# Appendix: Independent interfaces in the roughness linewidth

The Ando-Unuma width of an intersubband line is a sum of contributions, one per interface. Adding them in this way presupposes that the height profiles of different interfaces are uncorrelated. This appendix locates that premise, derives the term that appears without it, and evaluates the term for a model well of an InGaAs/InAlAs cascade laser.

## Premises and conventions

Subbands 1 and 2 are the lower and upper laser levels, with separation $E_{21}=E_2-E_1$. Both have the same in-plane mass $m^*$, which is also the mass along the growth axis $z$ in well and barrier. Electrons do not interact, and the disorder is static and weak. Widths are full widths at half maximum, in energy units. Energy shifts due to disorder are left out.

Let $\rho_{\mathbf k}$ be the coherence between the states $|2,\mathbf k\rangle$ and $|1,\mathbf k\rangle$, and let $V_{nm}$ be the matrix element of the disorder between subbands $n$ and $m$ and between wavevectors $\mathbf k$ and $\mathbf k'$. In second order, with memory effects neglected and resonant terms kept, the disorder average gives

$$
\hbar\dot\rho_{\mathbf k}=-\pi\sum_{\mathbf k'}\left\langle (|V_{22}|^2+|V_{11}|^2)\rho_{\mathbf k}-2V_{22}V_{11}^{*}\rho_{\mathbf k'}\right\rangle\delta(\varepsilon_k-\varepsilon_{k'})
-\pi\sum_{\mathbf k'}\langle|V_{12}|^2\rangle\rho_{\mathbf k}\,\delta(\varepsilon_k+E_{21}-\varepsilon_{k'}).
$$

Here $\varepsilon_k=\hbar^2k^2/2m^*$ lies below $E_{21}$, so that scattering from subband 1 up to subband 2 is closed, and no third subband takes part. Light polarised along $z$ excites a coherence that is independent of the direction of $\mathbf k$. Hence $\rho_{\mathbf k'}=\rho_{\mathbf k}$ in the first sum, and its terms combine into a squared difference. The coherence decays as $e^{-\Gamma t/2\hbar}$, which is a Lorentzian of full width $\Gamma=\Gamma_{\rm intra}+\Gamma_{\rm inter}$, with

$$
\Gamma_{\rm intra}=2\pi\sum_{\mathbf k'}\langle|V_{22}-V_{11}|^2\rangle\,\delta(\varepsilon_k-\varepsilon_{k'}),\qquad
\Gamma_{\rm inter}=2\pi\sum_{\mathbf k'}\langle|V_{12}|^2\rangle\,\delta(\varepsilon_k+E_{21}-\varepsilon_{k'}).
$$

No factor $1-\cos\theta$ appears, because the coherence carries no direction in the plane.

## Where independence enters

Let the well occupy $-L/2<z<L/2$ between barriers of height $V_0$, with no field across it. The left and right interfaces are displaced towards $+z$ by $h_L(\mathbf r)$ and $h_R(\mathbf r)$. A positive $h_L$ replaces well by barrier, and a positive $h_R$ replaces barrier by well. To first order in the displacements,

$$
V_{nm}=V_0\left[\psi_n\psi_m\big|_{-L/2}\,h_L(\mathbf q)-\psi_n\psi_m\big|_{L/2}\,h_R(\mathbf q)\right],\qquad \mathbf q=\mathbf k-\mathbf k'.
$$

Define $F_{nn}=V_0\psi_n^2(L/2)=|dE_n/dL|$, the change of the level per displacement of one interface. In the symmetric well $\psi_1$ is even and $\psi_2$ is odd. With both taken positive at $z=L/2$,

$$
V_{22}-V_{11}=(F_{22}-F_{11})(h_L-h_R),\qquad V_{12}=-\sqrt{F_{11}F_{22}}\,(h_L+h_R).
$$

The linewidth needs the averages of the squares of these two combinations. Each contains the product $h_Lh_R$, and it is here that independence enters: the usual formula sets the average of this product to zero.

## The correction

Let each interface have the rms height $\Delta$ and the lateral correlation length $\Lambda$, and let the cross-correlation have the same lateral shape with a coefficient $c$:

$$
\langle h_i(\mathbf r)h_j(\mathbf r')\rangle=c_{ij}\,\Delta^2e^{-|\mathbf r-\mathbf r'|^2/\Lambda^2},\qquad c_{LL}=c_{RR}=1,\quad c_{LR}=c,\quad -1\le c\le1.
$$

The Fourier transform of the Gaussian is $\pi\Delta^2\Lambda^2e^{-q^2\Lambda^2/4}$. Carrying out the sum over $\mathbf k'$ for one interface gives

$$
\gamma_{\rm intra}=\frac{m^*\Delta^2\Lambda^2}{\hbar^2}(F_{22}-F_{11})^2J(k,k),\qquad
\gamma_{\rm inter}=\frac{m^*\Delta^2\Lambda^2}{\hbar^2}F_{11}F_{22}\,J(k,k_f),
$$

where $k_f^2=k^2+2m^*E_{21}/\hbar^2$ and

$$
J(k,k')=\int_0^\pi e^{-\Lambda^2(k^2+k'^2-2kk'\cos\theta)/4}\,d\theta=\pi e^{-\Lambda^2(k^2+k'^2)/4}\,I_0\!\left(\frac{\Lambda^2kk'}{2}\right).
$$

In $J(k,k)$ the momentum transfer is $q=2k\sin(\theta/2)$. The function $I_0$ is the modified Bessel function.

The mean square of $h_L-h_R$ is $2(1-c)$ times that of one interface, and the mean square of $h_L+h_R$ is $2(1+c)$ times as large. Therefore

$$
\Gamma(c)=2(1-c)\,\gamma_{\rm intra}+2(1+c)\,\gamma_{\rm inter}.
$$

With $\eta=\gamma_{\rm inter}/\gamma_{\rm intra}$ this becomes

$$
\boxed{\;\Gamma(c)=\Gamma(0)\,[1-cS],\qquad S=\frac{1-\eta}{1+\eta}\;}
$$

The correction is linear in $c$, and within the stated premises no higher power follows.

Two limits show the origin of the signs. For $c=1$ the well shifts rigidly, its width stays fixed, and the intrasubband part vanishes. The intersubband element per unit shift is then $2\sqrt{F_{11}F_{22}}$. It must equal the matrix element of $dV/dz$, where $V(z)$ is the well potential. Since $[H,[H,z]]=(\hbar^2/m^*)\,dV/dz$,

$$
2\sqrt{F_{11}F_{22}}=\frac{m^*E_{21}^2}{\hbar^2}\,|z_{12}|,
$$

which ties the rigid-shift limit to the dipole matrix element $z_{12}$ of the transition. For $c=-1$ the perturbation is even in $z$, so it cannot couple states of opposite parity, and the intersubband part vanishes.

## Sign and bounds

Differentiation gives

$$
\frac{\partial\ln J(k,k')}{\partial k'}=-\frac{\Lambda^2}{2}\left[k'-k\,\frac{I_1(\Lambda^2kk'/2)}{I_0(\Lambda^2kk'/2)}\right].
$$

Because $I_1<I_0$ for positive arguments, $J$ falls as $k'$ grows beyond $k$. Hence $J(k,k_f)<J(k,k)$, and

$$
\eta<f,\qquad f=\frac{F_{11}F_{22}}{(F_{22}-F_{11})^2}.
$$

Whenever $f<1$, it follows that

$$
\frac{1-f}{1+f}<S<1 .
$$

A positive correlation then narrows the line at every $k$ within the premises. In a well with infinite barriers $F_{nn}=2E_n/L$, so that $F_{22}=4F_{11}$, $(F_{22}-F_{11})^2=9F_{11}^2$ and $f=4/9$. The lower bound on $S$ is then $5/13$.

In that well $\gamma_{\rm intra}$ scales as $L^{-6}$ at fixed $k$, $m^*$, $\Delta$ and $\Lambda$. The intersubband part also depends on $L$ through $k_f$. At $k=0$ the ratio is $\eta=\frac49e^{-3\pi^2\Lambda^2/4L^2}$, so for $c>-1$ the total width does not follow a pure power of $L$.

## Size in a cascade laser well

The model is a single InGaAs well between InAlAs barriers with assumed parameters: $m^*=$ 0.045 $m_e$, $V_0=$ 0.5 eV, $L=$ 10 nm, $\Delta=$ 0.15 nm, $\Lambda=$ 8 nm and $c=$ 0.3. The results below belong to this model.

With $x_0=L\sqrt{2m^*V_0}/2\hbar$, the two lowest levels are $E_n=V_0(x_n/x_0)^2$, where

$$
\cos x_1=\frac{x_1}{x_0}\quad(0<x_1<\pi/2),\qquad \sin x_2=\frac{x_2}{x_0}\quad(\pi/2<x_2<\pi).
$$

Normalisation gives the squared amplitude $2/(L+2/\kappa_n)$ inside the well, with $\kappa_n=\sqrt{2m^*(V_0-E_n)}/\hbar$. At the interface the square of the wavefunction is smaller by the factor $E_n/V_0$, so

$$
F_{nn}=\frac{2E_n}{L+2/\kappa_n}.
$$

The levels lie at 52.2 meV and 203 meV, and the transition energy is 151 meV. The slopes are $F_{11}=$ 8.19 meV/nm and $F_{22}=$ 30.4 meV/nm. They give $f=$ 0.505, which is below 1, so positive correlation narrows this line. The bounds on $S$ place the fractional narrowing between 9.87 % and 30.0 %, whatever the values of $\Lambda$ and $k$ within the premises.

At $k=0$ one has $J(0,0)=\pi$ and

$$
\eta=f\,e^{-m^*E_{21}\Lambda^2/2\hbar^2}.
$$

The table gives the widths at $k=0$ for the chosen $\Lambda$ and for two further assumed values.

| $\Lambda$ (nm) | $\eta$ | $S$ | $\Gamma(0)$ (meV) | $\Gamma(c)$ (meV) |
|---|---|---|---|---|
| 3 | 0.338 | 0.495 | 0.496 | 0.422 |
| 5 | 0.166 | 0.716 | 1.20 | 0.942 |
| 8 | 0.0291 | 0.944 | 2.71 | 1.94 |

A longer $\Lambda$ lowers $\eta$: it weakens the intersubband process relative to the intrasubband one. This brings the fractional correction $cS$ closer to its upper bound $c$.

For an electron with $\varepsilon_k=k_BT$ at 300 K and $\Lambda=$ 8 nm, the independent-interface formula gives $\Gamma(0)=$ 1.34 meV. There $S=$ 0.852, and the correlated interfaces give $\Gamma(c)=$ 0.998 meV, a reduction of 25.6 %. Since the subbands are parallel, electrons of different $k$ share one resonance energy. Their line is a superposition of Lorentzians with a common centre, each with its own width $\Gamma(c)$.

From near its lower bound at short correlation lengths, $S$ climbs towards 1 as $\Lambda$ grows, more slowly for the electron with $\varepsilon_k=k_BT$ than for the one at $k=0$. The figure shows $S$ against $\Lambda$ for these two electrons, with $T=$ 300 K and the well held at $m^*=$ 0.045 $m_e$, $V_0=$ 0.5 eV and $L=$ 10 nm; the horizontal lines are the bounds on $S$.

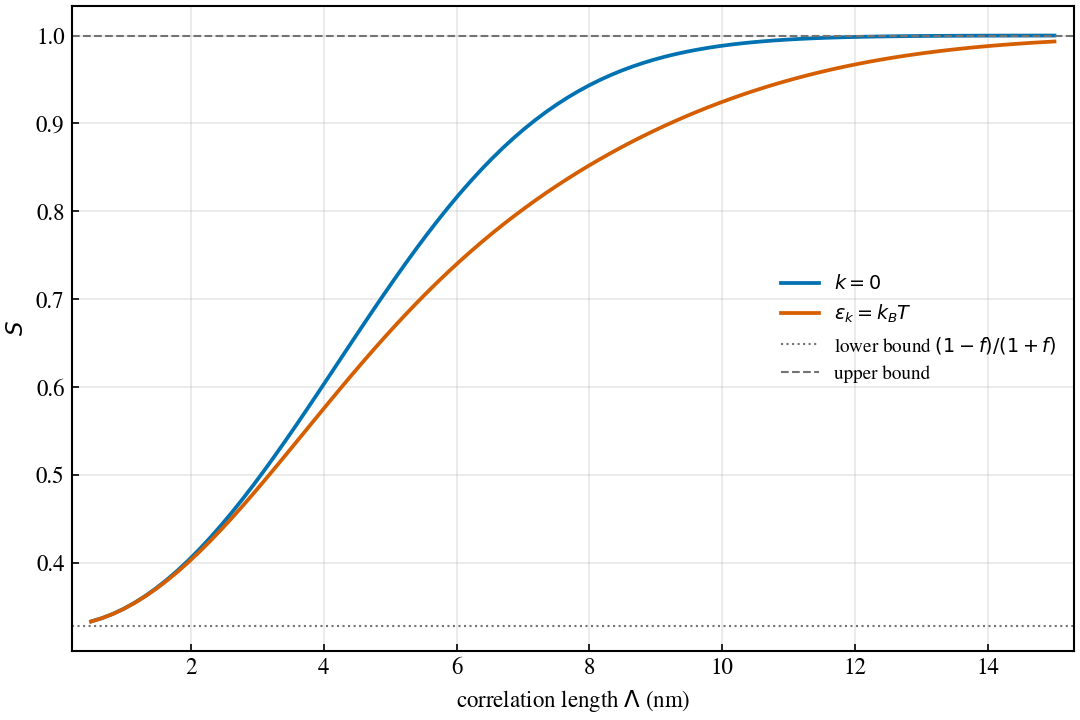

## Consequences for interpretation

**Roughness height.** The width is proportional to $\Delta^2$. If a width produced by correlated interfaces is read with $c=0$, at known $\Lambda$ and $k$, the inferred height is $\Delta\sqrt{1-cS}$. For the electron with $\varepsilon_k=k_BT$ the model height of 0.15 nm would be read as 0.129 nm.

**Upper-level lifetime.** The rate at which roughness transfers electrons from subband 2 to subband 1 is $\Gamma_{\rm inter}/\hbar=2(1+c)\gamma_{\rm inter}/\hbar$. The correlation that narrows the line by 25.6 % raises this rate by 30.0 %. In this model the linewidth and the roughness-limited transfer rate therefore respond to $c$ with opposite signs, and at known $\Lambda$ and $k$ no single value of $\Delta$ with $c=0$ reproduces both.

**Correlation that depends on wavelength.** If the coefficient is a function $c(q)$, it moves inside the angular integrals. At $k=0$ the intrasubband process samples $q=0$ and the intersubband process samples $q_{21}=\sqrt{2m^*E_{21}}/\hbar$, so

$$
\frac{\Gamma-\Gamma(0)}{\Gamma(0)}=-\frac{c(0)-\eta\,c(q_{21})}{1+\eta},
$$

where $\Gamma(0)$ still denotes the width for independent interfaces. If the long-wave value is 0.3 and the correlation vanishes at $q_{21}$, the narrowing at $k=0$ and $\Lambda=$ 8 nm is 29.2 %, compared with 28.3 % for constant $c$.